# Which radial density produced these potentials?

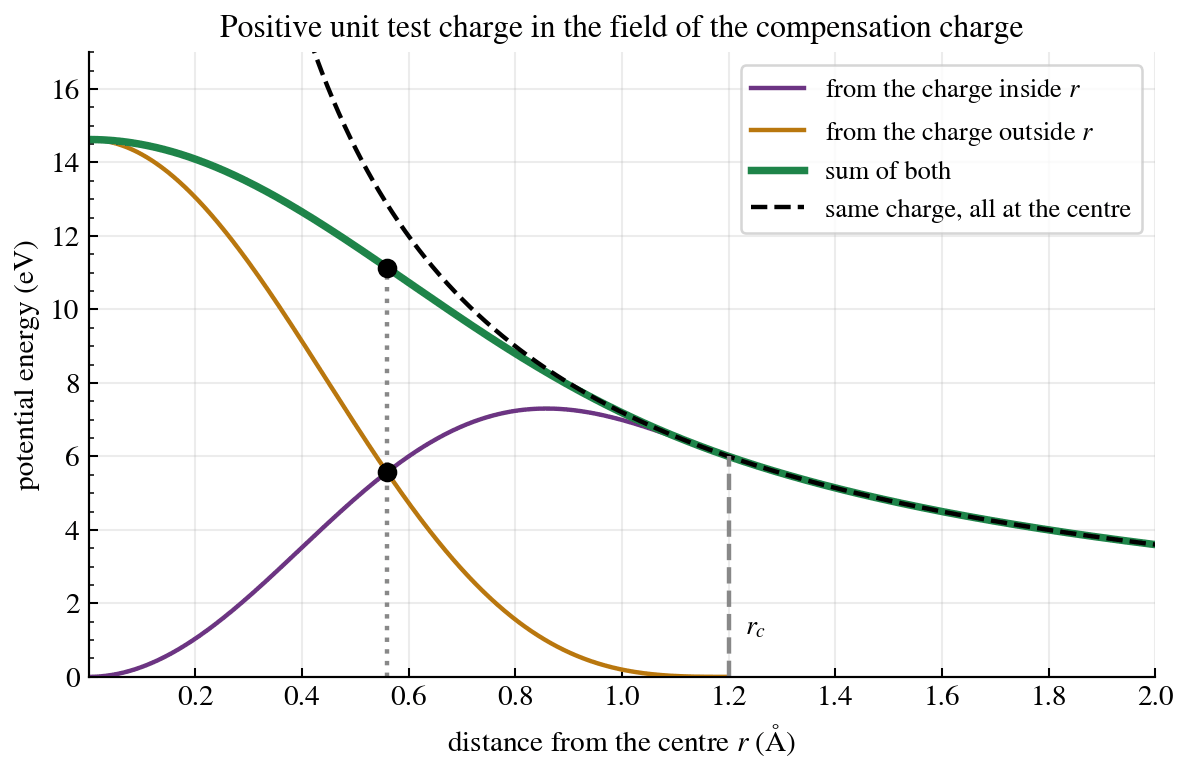

The curves belong to an isolated monopole compensation charge of the kind used in the PAW method, evaluated analytically for a model charge confined within $r_c$. Four densities are candidates, each normalized to the same total charge $q$ and zero beyond $r_c$. With $s=r/r_c$, they are proportional to:

- **A:** $1$
- **B:** $1-s$
- **C:** $(1-s)^2$
- **D:** $[\sin(\pi s)/(\pi s)]^2$

Identify the density from the curves.

## Line of reasoning

**Green and dashed: the total charge.** Beyond $r_c$ the two coincide, as Gauss's law requires for all four candidates. This region fixes $q$ but says nothing about shape. The height at the $r_c$ line, multiplied by $r_c$ and divided by 14.4 eV Å, gives half an elementary charge. The shape has to be found further in.

**Purple: where the charge thins out.** This curve is proportional to $F(r)/r$, where $F$ is the fraction of charge enclosed. For A, $F=s^3$, so purple would rise as $s^2$ all the way to $r_c$. The drawn curve has a maximum well inside. There, the charge per unit radius has fallen to its average over the enclosed range, $F/r$. A is out.

**Purple against dashed: the enclosed fraction.** The dashed curve is the same expression with $F=1$, so the ratio of the two heights is $F$ itself. Take it at 0.6 Å, half of $r_c$: the ratio is one half. B would give $F=4s^3-3s^4=5/16$ and is out. C and D both survive, because their charge per unit radius, proportional to $s^2(1-s)^2$ and $\sin^2(\pi s)$, is symmetric about $r_c/2$.

**The black markers: charge weighted by distance.** The lower marker lies slightly inside the half-charge radius. Applying the same ratio there gives $F\approx0.43$. The remaining 57% contributes an equal potential energy because it sits farther from the centre. The outer contribution therefore measures charge weighted by $1/r$, which is the quantity needed to separate two densities with the same half-charge radius.

**Orange at the centre: the deciding moment.** As $r\to0$ the purple contribution vanishes, and orange alone carries the green curve. Its starting height is proportional to $\langle 1/r\rangle$ over the whole charge. In units of the green height at $r_c$, the candidates predict

$$
\text{C: }\frac{\int_0^1 s(1-s)^2\,ds}{\int_0^1 s^2(1-s)^2\,ds}=\frac{1/12}{1/30}=2.5,
\qquad
\text{D: }\int_0^{2\pi}\frac{1-\cos t}{t}\,dt=2.438 .
$$

C would have to start on the 15 eV tick. The common start of orange and green lies below it by most of a minor division, where D puts it.

**Answer: D**, the squared sinc cut off at its first zero. The central height selects it from these four; another density with the same $\langle1/r\rangle$ would need the full course of $F(r)$ to be told apart.